\section*{Information-theory model of cavity statistics}

\subsection*{Statement}

The excess chemical potential of a hard solute is fixed by the probability that a region of the solute's size is empty of solvent. The information-theory model estimates this probability from two properties of the pure solvent, its number density and its pair distribution function. Below, $T$ is the temperature, $\beta=1/k_BT$, logarithms are natural, and $\langle\cdots\rangle$ is an equilibrium average in the pure solvent. The premises are the following.

\begin{enumerate}
\item[(P1)] The solvent is a classical, homogeneous and isotropic fluid of identical molecules. It is described in the grand canonical ensemble, in a periodic volume $V$ that is taken to infinity at fixed solute size. Each molecule has one reference point, called its centre; for water this is the oxygen nucleus. The centres have number density $\rho$ and pair distribution function $g(r)$, and $h(r)=g(r)-1$.
\item[(P2)] The solute is a structureless hard sphere at infinite dilution. Its interaction energy with the solvent is infinite if any centre lies within a distance $R$ of it, and zero otherwise. The symbol $v$ denotes both this excluded region and its volume $4\pi R^3/3$.
\item[(P3)] In the pure solvent the number $n$ of centres in $v$ takes the values $0,1,\dots,N$, with $N$ finite. Its probabilities are $W_n$, and at least three of them are nonzero.
\item[(P4)] The model replaces $W_n$ by the distribution $p_n$ that has the largest entropy relative to a flat default distribution, among all normalised distributions with the same first and second moments as $W_n$.
\item[(P5)] For the continuous Gaussian limit, the coefficient $\lambda_2$ in \eqref{eq:maxent} is negative, and the sums over $n$ in the normalisation and the two moment conditions are replaced by integrals over the whole real line.
\end{enumerate}

Under (P1) and (P2) the excess chemical potential of the solute is
\begin{equation}\label{eq:insertion}
\beta\mu^{\mathrm{ex}}=-\ln W_0 ,
\end{equation}
and the first two moments of $n$ are
\begin{equation}\label{eq:moments}
m\equiv\langle n\rangle=\rho v,\qquad
m_2\equiv\langle n^2\rangle=\langle n\rangle+\rho^2\int_v d^3r\int_v d^3r'\,g(|\mathbf r-\mathbf r'|).
\end{equation}
The variance is written $s^2=m_2-m^2$. With (P3) and (P4) added, the distribution of largest entropy exists, is unique, and has the form
\begin{equation}\label{eq:maxent}
p_n=\exp\left(\lambda_0+\lambda_1n+\lambda_2n^2\right),\qquad n=0,1,\dots,N,
\end{equation}
where the three multipliers are fixed by
\begin{equation}\label{eq:constraints}
\sum_{n=0}^N p_n=1,\qquad \sum_{n=0}^N n\,p_n=m,\qquad \sum_{n=0}^N n^2p_n=m_2 .
\end{equation}
The maximum-entropy estimate of the excess chemical potential is then
\begin{equation}\label{eq:mume}
\beta\mu^{\mathrm{ex}}_{\mathrm{ME}}=-\ln p_0=-\lambda_0 .
\end{equation}
With (P5) added, this estimate takes the closed form
\begin{equation}\label{eq:gauss}
\beta\mu^{\mathrm{ex}}_{\mathrm G}=\frac{(\rho v)^2}{2s^2}+\frac12\ln\left(2\pi s^2\right).
\end{equation}

\subsection*{Step 1. The chemical potential as a cavity probability}

Let $X$ stand for the positions and orientations of $M$ solvent molecules, $E(X)$ for their potential energy and $z$ for the solvent activity. Let $U(X)$ be their interaction energy with one solute held at a fixed point. The grand partition functions without and with this solute are
\begin{equation}
\Xi_0=\sum_{M=0}^\infty\frac{z^M}{M!}\int dX\,e^{-\beta E},\qquad
\Xi_1=\sum_{M=0}^\infty\frac{z^M}{M!}\int dX\,e^{-\beta E}e^{-\beta U}.
\end{equation}
Their ratio is an average over the pure solvent, $\Xi_1/\Xi_0=\langle e^{-\beta U}\rangle$, and by homogeneity it does not depend on where the solute is held.

Now give the solute a chemical potential $\mu_s$ and an activity $z_s=e^{\beta\mu_s}/\Lambda^3$, where $\Lambda$ is its thermal wavelength. In the grand partition function of the mixture, the term with one solute contains an integral over the solute position, which gives a factor $V$. Hence
\begin{equation}
\Xi=\Xi_0+z_sV\,\Xi_1+O(z_s^2).
\end{equation}
The mean number of solutes is $\rho_sV=z_s\,\partial\ln\Xi/\partial z_s$. At infinite dilution the term of first order in $z_s$ gives
\begin{equation}\label{eq:dilute}
\rho_s=z_s\langle e^{-\beta U}\rangle .
\end{equation}
The excess chemical potential is defined relative to an ideal gas of the same number density, by $\mu_s=k_BT\ln(\rho_s\Lambda^3)+\mu^{\mathrm{ex}}$. Comparison with \eqref{eq:dilute} yields Widom's insertion formula,
\begin{equation}\label{eq:widom}
e^{-\beta\mu^{\mathrm{ex}}}=\langle e^{-\beta U}\rangle .
\end{equation}

Let $\chi(\mathbf r)$ equal 1 inside $v$ and 0 outside, and let $\mathbf r_i$ be the centre of molecule $i$. By (P2),
\begin{equation}
e^{-\beta U}=\prod_i\left[1-\chi(\mathbf r_i)\right].
\end{equation}
This product is 1 for a configuration with no centre in $v$ and 0 for every other configuration. Its average is therefore the probability $W_0$ that $v$ is empty, and \eqref{eq:widom} becomes \eqref{eq:insertion}.

\subsection*{Step 2. The two moments}

The density and the pair distribution function are defined by
\begin{equation}\label{eq:defs}
\Big\langle\sum_i\delta(\mathbf r-\mathbf r_i)\Big\rangle=\rho,\qquad
\Big\langle\sum_{i\ne j}\delta(\mathbf r-\mathbf r_i)\,\delta(\mathbf r'-\mathbf r_j)\Big\rangle=\rho^2g(|\mathbf r-\mathbf r'|),
\end{equation}
where the second sum runs over ordered pairs. The occupation number is $n=\sum_i\chi(\mathbf r_i)$. Integrating the first definition over $v$ gives $\langle n\rangle=\rho v$. In the square of $n$ the terms with equal indices are separated from the rest, and $\chi^2=\chi$ is used:
\begin{equation}
n^2=\sum_i\chi(\mathbf r_i)+\sum_{i\ne j}\chi(\mathbf r_i)\chi(\mathbf r_j).
\end{equation}
The first sum averages to $\langle n\rangle$. The average of the second is the second definition in \eqref{eq:defs}, integrated over $v$ in both arguments. This proves \eqref{eq:moments}. Since $m^2$ is the double integral of $\rho^2$ over $v$, subtracting it replaces $g$ by $h$:
\begin{equation}\label{eq:var}
s^2=\rho v+\rho^2\int_v d^3r\int_v d^3r'\,h(|\mathbf r-\mathbf r'|).
\end{equation}

For a sphere the double integral reduces to a single one. At a fixed separation vector of length $r$, the points for which both ends lie in $v$ fill the overlap of two spheres of radius $R$ whose centres are a distance $r$ apart. For $r\le2R$ this overlap consists of two equal caps, with total volume
\begin{equation}\label{eq:overlap}
\omega(r)=2\int_{r/2}^{R}\pi\left(R^2-y^2\right)dy
=v\left(1-\frac{3r}{4R}+\frac{r^3}{16R^3}\right),
\end{equation}
and for $r>2R$ it is empty. Integration over the separation vector then gives
\begin{equation}\label{eq:varsphere}
s^2=m\left[1+4\pi\rho\int_0^{2R}r^2h(r)\left(1-\frac{3r}{4R}+\frac{r^3}{16R^3}\right)dr\right].
\end{equation}
The input to the model is thus the density together with $g(r)$ on the interval $0\le r\le2R$.

The ratio $\omega(r)/v$ lies between 0 and 1 and tends to 1 at each $r$ as $R\to\infty$. If $h$ is absolutely integrable over space, dominated convergence and the compressibility equation of a grand canonical fluid give
\begin{equation}\label{eq:sumrule}
\lim_{R\to\infty}\frac{s^2}{m}=1+4\pi\rho\int_0^\infty r^2h(r)\,dr=\frac{\rho k_BT}{K}\equiv S_0 ,
\end{equation}
where $K=\rho\,(\partial P/\partial\rho)_T$ is the isothermal bulk modulus and $P$ is the pressure.

\subsection*{Step 3. The distribution of largest entropy}

The entropy of a distribution $p_n$ relative to a default distribution $q_n$ is $-\sum_np_n\ln(p_n/q_n)$, with the convention $0\ln0=0$. For the flat default $q_n=1/(N+1)$ it equals $H[p]-\ln(N+1)$, where
\begin{equation}
H[p]=-\sum_{n=0}^Np_n\ln p_n .
\end{equation}
The constant does not affect the position of the maximum, so (P4) asks for the maximum of $H$ under the conditions \eqref{eq:constraints}.

\paragraph{Form of the solution.} Introduce Lagrange multipliers $\lambda_0+1$, $\lambda_1$ and $\lambda_2$ for the three conditions:
\begin{equation}
L=H[p]+(\lambda_0+1)\Big(\sum_np_n-1\Big)+\lambda_1\Big(\sum_nnp_n-m\Big)+\lambda_2\Big(\sum_nn^2p_n-m_2\Big).
\end{equation}
Stationarity with respect to each $p_n$ requires
\begin{equation}
\frac{\partial L}{\partial p_n}=-\ln p_n+\lambda_0+\lambda_1n+\lambda_2n^2=0 ,
\end{equation}
which is \eqref{eq:maxent}. Normalisation fixes $\lambda_0$ in terms of the other two multipliers:
\begin{equation}\label{eq:norm}
e^{-\lambda_0}=\sum_{n=0}^Ne^{\lambda_1n+\lambda_2n^2}.
\end{equation}

\paragraph{Existence of the multipliers.} Consider the smooth function
\begin{equation}
\Gamma(\lambda_1,\lambda_2)=\ln\sum_{n=0}^N\exp\left[\lambda_1(n-m)+\lambda_2(n^2-m_2)\right].
\end{equation}
With $p_n$ given by \eqref{eq:maxent} and \eqref{eq:norm}, its derivatives are
\begin{equation}
\frac{\partial\Gamma}{\partial\lambda_1}=\sum_nnp_n-m,\qquad
\frac{\partial\Gamma}{\partial\lambda_2}=\sum_nn^2p_n-m_2 .
\end{equation}
The two moment conditions therefore hold at any minimum of $\Gamma$, and it suffices to show that a minimum exists.

For a unit vector $(u_1,u_2)$ put $Q(n)=u_1(n-m)+u_2(n^2-m_2)$. This is a nonzero polynomial of degree at most two, so it has at most two zeros. By (P3) it is then nonzero at some $n$ with $W_n>0$. Its average over $W_n$ vanishes by the definition of $m$ and $m_2$, so it must be positive at some $n$. The largest of the values $Q(0),\dots,Q(N)$ is thus a positive, continuous function on the unit circle. Because the circle is compact, this function has a lower bound $c>0$. A sum of positive terms is at least as large as its largest term, and hence
\begin{equation}
\Gamma(\lambda_1,\lambda_2)\ge c\sqrt{\lambda_1^2+\lambda_2^2}.
\end{equation}
A continuous function on the plane that grows without bound in this way attains its minimum. Multipliers that satisfy \eqref{eq:constraints} therefore exist.

\paragraph{Maximum and uniqueness.} Let $w_n$ be any distribution that satisfies the same three conditions. Since $\ln p_n$ is quadratic in $n$, its average is the same over $w$ as over $p$:
\begin{equation}
-\sum_nw_n\ln p_n=-(\lambda_0+\lambda_1m+\lambda_2m_2)=H[p].
\end{equation}
The inequality $\ln y\ge1-1/y$, in which equality holds at $y=1$ and nowhere else, now gives
\begin{equation}\label{eq:gibbs}
H[p]-H[w]=\sum_{w_n>0}w_n\ln\frac{w_n}{p_n}\ \ge\ \sum_{w_n>0}(w_n-p_n)\ \ge\ 0 .
\end{equation}
Equality throughout requires $w_n=p_n$ for every $n$. The distribution \eqref{eq:maxent} is thus the unique maximum. Its multipliers are unique as well, because a quadratic is determined by its values at three points. Replacing $W_0$ by $p_0=e^{\lambda_0}$ in \eqref{eq:insertion}, as (P4) prescribes, gives \eqref{eq:mume}.

The choice $w=W$ in \eqref{eq:gibbs} shows what (P4) assumes. The model reproduces the whole distribution $W_n$ if $\ln W_n$ is a polynomial of degree at most two on $0,\dots,N$. In every other case $p_n$ has a larger entropy than $W_n$, and $p_0$ is an estimate of $W_0$.

\subsection*{Step 4. The continuous Gaussian limit}

For $\lambda_2<0$ define a width $\tau$ and a centre $\nu$ by
\begin{equation}\label{eq:param}
\lambda_2=-\frac{1}{2\tau^2},\qquad \lambda_1=\frac{\nu}{\tau^2}.
\end{equation}
Completing the square in \eqref{eq:maxent} gives
\begin{equation}\label{eq:square}
p_n=\frac{G(n)}{D},\qquad
G(n)=\frac{1}{\sqrt{2\pi\tau^2}}\exp\left[-\frac{(n-\nu)^2}{2\tau^2}\right],\qquad
D=\sum_{n=0}^NG(n).
\end{equation}
Setting $n=0$ and taking the logarithm turns \eqref{eq:mume} into
\begin{equation}\label{eq:mudiscrete}
\beta\mu^{\mathrm{ex}}_{\mathrm{ME}}=\Phi(\nu,\tau^2)+\ln D,\qquad
\Phi(\nu,\tau^2)=\frac{\nu^2}{2\tau^2}+\frac12\ln\left(2\pi\tau^2\right).
\end{equation}
So far the distribution has been rewritten without change. Under (P5) the three sums in \eqref{eq:constraints} are evaluated with the Gaussian integrals
\begin{equation}
\int_{-\infty}^{\infty}G\,dn=1,\qquad
\int_{-\infty}^{\infty}n\,G\,dn=\nu,\qquad
\int_{-\infty}^{\infty}n^2G\,dn=\nu^2+\tau^2 .
\end{equation}
The conditions become $D=1$, $\nu=m$ and $\nu^2+\tau^2=m_2$, the last of which means $\tau^2=s^2$. The multipliers are then
\begin{equation}
\lambda_0=-\frac{m^2}{2s^2}-\frac12\ln\left(2\pi s^2\right),\qquad
\lambda_1=\frac{m}{s^2},\qquad
\lambda_2=-\frac{1}{2s^2}.
\end{equation}
With $m=\rho v$, the value of $-\lambda_0$ is \eqref{eq:gauss}, which completes the proof of the statement. In this limit the probability of an empty cavity is the Gaussian density at $n=0$ multiplied by the unit spacing of the integers. The first term of \eqref{eq:gauss} is $\ln[G(m)/G(0)]$, the cost in units of $k_BT$ of lowering the occupation from its mean to zero. The second term is $-\ln G(m)$ and comes from the normalisation.

\subsection*{Step 5. The difference between the discrete and continuous forms}

The effect of replacing sums by integrals follows from the single function $D$. Poisson's summation formula, which applies because $G$ is smooth and decays rapidly, gives for the sum over all integers
\begin{equation}\label{eq:poisson}
\sum_{n=-\infty}^{\infty}G(n)=1+\theta,\qquad
\theta=2\sum_{j=1}^{\infty}e^{-2\pi^2j^2\tau^2}\cos(2\pi j\nu).
\end{equation}
Removing the terms outside $0,\dots,N$ leaves
\begin{equation}\label{eq:eps}
D=1+\varepsilon,\qquad \varepsilon=\theta-t,\qquad
t=\sum_{j=1}^{\infty}\left[G(-j)+G(N+j)\right].
\end{equation}
Here $\theta$ accounts for the discreteness of $n$ and $t$ for its finite range. Each sum is bounded by a geometric series. For $\theta$ use $j^2\ge j$. For $t$ use $(b+j)^2\ge b^2+2bj$, with $b=\nu$ in the lower tail and $b=N-\nu$ in the upper one. For $0<\nu<N$ the bounds are
\begin{equation}\label{eq:bounds}
|\theta|\le\frac{2}{e^{2\pi^2\tau^2}-1},\qquad
t\le\frac{G(0)}{e^{\nu/\tau^2}-1}+\frac{G(N)}{e^{(N-\nu)/\tau^2}-1}.
\end{equation}

Let a prime denote $\partial/\partial\nu$ at fixed $\tau$. From $G'=(n-\nu)G/\tau^2$ it follows that $(\ln D)'$ is the mean of $(n-\nu)/\tau^2$ over $p_n$. A second differentiation shows that $(\ln D)''$ is the variance of $n$ divided by $\tau^4$, minus $1/\tau^2$. The two moment conditions of the discrete problem are therefore
\begin{equation}\label{eq:shift}
m=\nu+\tau^2(\ln D)',\qquad s^2=\tau^2+\tau^4(\ln D)'' .
\end{equation}
To first order in $\varepsilon$ and its derivatives, their solution is $\nu=m-s^2\varepsilon'$ and $\tau^2=s^2-s^4\varepsilon''$, and $\ln D=\varepsilon$. The derivatives of $\Phi$ at the point $(m,s^2)$ are
\begin{equation}
\frac{\partial\Phi}{\partial\nu}=\frac{m}{s^2},\qquad
\frac{\partial\Phi}{\partial(\tau^2)}=-\frac{m^2-s^2}{2s^4}.
\end{equation}
Inserting the two shifts into \eqref{eq:mudiscrete} gives the first-order value of $\beta\mu^{\mathrm{ex}}_{\mathrm{ME}}-\beta\mu^{\mathrm{ex}}_{\mathrm G}$,
\begin{equation}\label{eq:delta}
\Delta=\varepsilon-m\,\varepsilon'+\tfrac12\left(m^2-s^2\right)\varepsilon'' ,
\end{equation}
with $\varepsilon$ and its derivatives evaluated at $\nu=m$, $\tau^2=s^2$.

Let $m\to\infty$ at fixed $s^2/m$ and fixed $N/m>1$. The exponents $2\pi^2s^2$, $m^2/2s^2$ and $(N-m)^2/2s^2$ that control \eqref{eq:bounds} then grow in proportion to $m$. The differentiations and prefactors in \eqref{eq:delta} contribute at most powers of $m$, so $\Delta$ tends to zero. The quantity $\Delta$ measures the effect of (P5) within the model defined by (P4).

\subsection*{Numerical illustration: a methane-sized cavity in compressed model water}

Methane is represented by a hard sphere with an assumed exclusion radius $R=0.33$ nm, so that $v=0.151$ nm$^3$. Water is represented by a model liquid at $T=300$ K and at pressures from $100$ to $700$ MPa. The model has an assumed density $\rho_0=33$ nm$^{-3}$ at zero pressure and an assumed bulk modulus $K=K_0+K_1P$, with $K_0=2$ GPa and $K_1=6$. The largest occupation is assumed to be $N=30$. All results below belong to this model.

Integrating $d\ln\rho/dP=1/K$ from zero pressure gives the density, and \eqref{eq:sumrule} gives $S_0$:
\begin{equation}\label{eq:eos}
\rho=\rho_0\left(1+\frac{K_1P}{K_0}\right)^{1/K_1},\qquad
S_0=\frac{\rho k_BT}{K_0+K_1P}.
\end{equation}
The pair correlation is assumed to be a single hole, with $h=-1$ for $r<a$ and $h=0$ for $r>a$. The radius of the hole is fixed at each pressure by \eqref{eq:sumrule}, which for $S_0<1$ requires
\begin{equation}\label{eq:hole}
\frac{4\pi}{3}\rho a^3=1-S_0 .
\end{equation}
Put $x=a/R$. For $x\le2$ the integral in \eqref{eq:varsphere} ends at $r=a$, and term-by-term integration gives
\begin{equation}\label{eq:varmodel}
s^2=m\left[1-(1-S_0)\left(1-\frac{9x}{16}+\frac{x^3}{32}\right)\right].
\end{equation}
The conditions $S_0<1$ and $x\le2$ are met at the three pressures of the table.

The Gaussian value follows from \eqref{eq:gauss} and \eqref{eq:varmodel}. For the discrete value, start from $\nu=m$ and $\tau^2=s^2$ and compute the mean and variance of \eqref{eq:square}. Add to $\nu$ the amount by which this mean falls short of $m$, and to $\tau^2$ the amount by which this variance falls short of $s^2$. After two such corrections the conditions \eqref{eq:constraints} hold to better than one part in a million, and \eqref{eq:mudiscrete} gives $\beta\mu^{\mathrm{ex}}_{\mathrm{ME}}$.

\begin{center}
\begin{tabular}{lccc}
\hline
$P$ (MPa) & $100$ & $400$ & $700$ \\
\hline
$\rho$ (nm$^{-3}$) & $34.48$ & $37.63$ & $39.85$ \\
$S_0$ & $0.0549$ & $0.0354$ & $0.0266$ \\
$a$ (nm) & $0.187$ & $0.183$ & $0.180$ \\
$m$ & $5.190$ & $5.665$ & $5.998$ \\
$s^2$ & $1.821$ & $1.875$ & $1.921$ \\
$m^2/2s^2$ & $7.3954$ & $8.5573$ & $9.3630$ \\
$\frac12\ln(2\pi s^2)$ & $1.2186$ & $1.2333$ & $1.2455$ \\
$\beta\mu^{\mathrm{ex}}_{\mathrm G}$ & $8.6140$ & $9.7906$ & $10.6084$ \\
$\beta\mu^{\mathrm{ex}}_{\mathrm{ME}}$ & $8.6127$ & $9.7902$ & $10.6082$ \\
$\Delta$ & $-0.0013$ & $-4.4 \times 10^{-4}$ & $-2.1 \times 10^{-4}$ \\
$\mu^{\mathrm{ex}}_{\mathrm G}$ (kJ/mol) & $21.5$ & $24.4$ & $26.5$ \\
\hline
\end{tabular}
\end{center}

At each of the three pressures the discrete value lies below the Gaussian one, and \eqref{eq:delta} reproduces the unrounded difference to within 1 per cent. The variance exceeds the large-volume form $mS_0$ of \eqref{eq:sumrule} by a factor of $6.39$ at the lowest pressure and $12.0$ at the highest, so the terms in $x$ in \eqref{eq:varmodel} supply most of it.

The pressure $P$ is varied continuously in the figure, which shows $\beta\mu^{\mathrm{ex}}_{\mathrm G}$ and its two terms in \eqref{eq:gauss} for the model liquid at fixed $T=300$ K and $R=0.33$ nm. The logarithmic term is nearly constant, so almost all of the rise with pressure comes from $m^2/2s^2$, the cost of lowering the occupation from its mean to zero. The points are the three discrete values $\beta\mu^{\mathrm{ex}}_{\mathrm{ME}}$ of the table, which cannot be distinguished from the Gaussian curve on this scale.

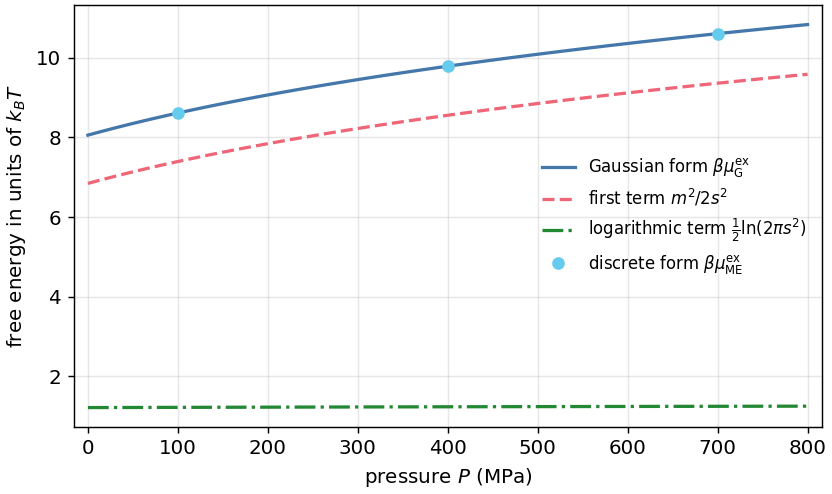

From $100$ to $700$ MPa the mean occupation rises by $15.6$ per cent and the variance by the smaller amount of $5.5$ per cent. The first term of \eqref{eq:gauss} increases by $1.97$ and the logarithmic term by $0.027$. Together they raise the excess chemical potential by $4.97$ kJ/mol. By \eqref{eq:dilute} and \eqref{eq:widom}, at fixed temperature and solute chemical potential, this compression lowers the number density of the methane-sized solute in the model liquid by a factor of $7.3$.